# Magnetic moment from a level splitting

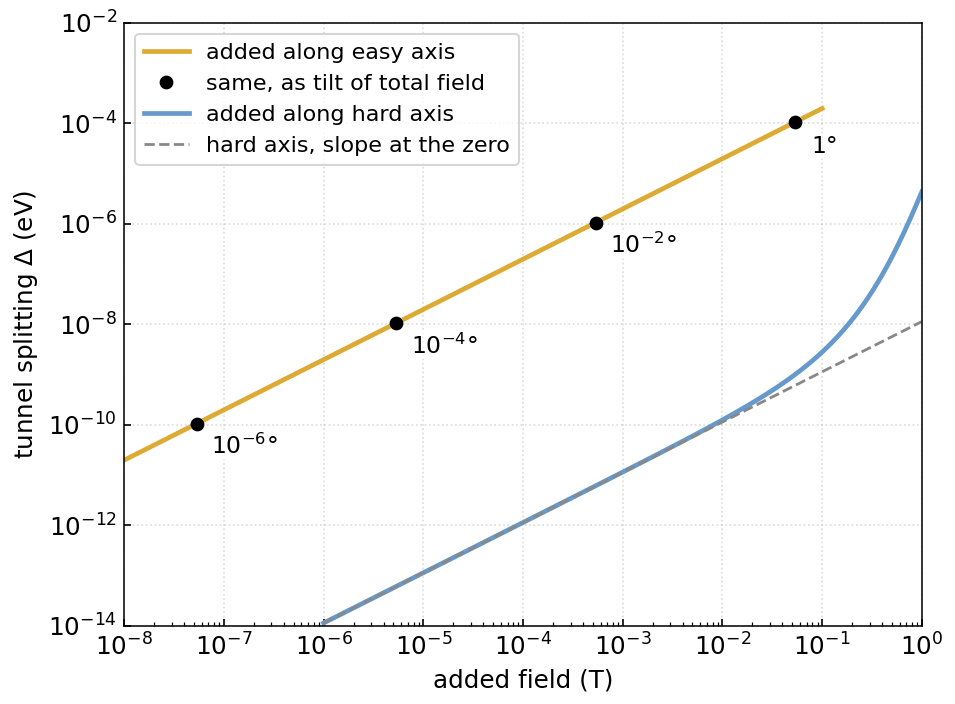

In a spin with two equivalent orientations, the level gap measured by spectroscopy and the magnetic moment measured by magnetometry are linked through a small bias field. The example is a model spin $S=10$ with $g=2$ and purely quadratic anisotropy, solved by matrix diagonalization. A field of 3.07 T along the hard axis brings its two lowest levels to exact degeneracy; the horizontal axis gives the field added to this.

## Reading the moment

The two degenerate states have opposite moments $\pm M_z$ along the easy axis. An added easy-axis field $B_z$ lowers one and raises the other, so

$$\Delta = 2M_zB_z .$$

The yellow line has this proportionality throughout. Dividing the height of its right-hand end by $2\times0.1$ T gives $M_z\approx17\,\mu_\mathrm{B}$. A magnetometer would find this easy-axis moment per spin if all spins occupied one of the two states; with equal populations the contributions cancel.

At this degeneracy each state is a coherent state, a spin fully polarized along one direction, so its moment has the full length $gS\mu_\mathrm{B}=20\,\mu_\mathrm{B}$. With the length known, the ratio $17/20$ is the cosine of the angle to the easy axis: each moment leans about 30° towards the hard axis.

## Sensitivity to tilt

Along the hard axis the two states have the same moment component, and an added field shifts them almost equally. The blue curve therefore lies far below the yellow one. It starts linearly, with a slope set by the tiny overlap of the two states, and later bends upwards from the dashed line.

A horizontal line from the lowest black dot to the blue curve converts a tilt of a millionth of a degree towards the easy axis into the hard-axis field error that opens the same gap. That error is about five orders of magnitude larger than the easy-axis field produced by the tilt. Near the degeneracy, the gap is chiefly a gauge of tilt towards the easy axis. Tilt towards the third, medium axis barely opens it, because both moments are perpendicular to that axis.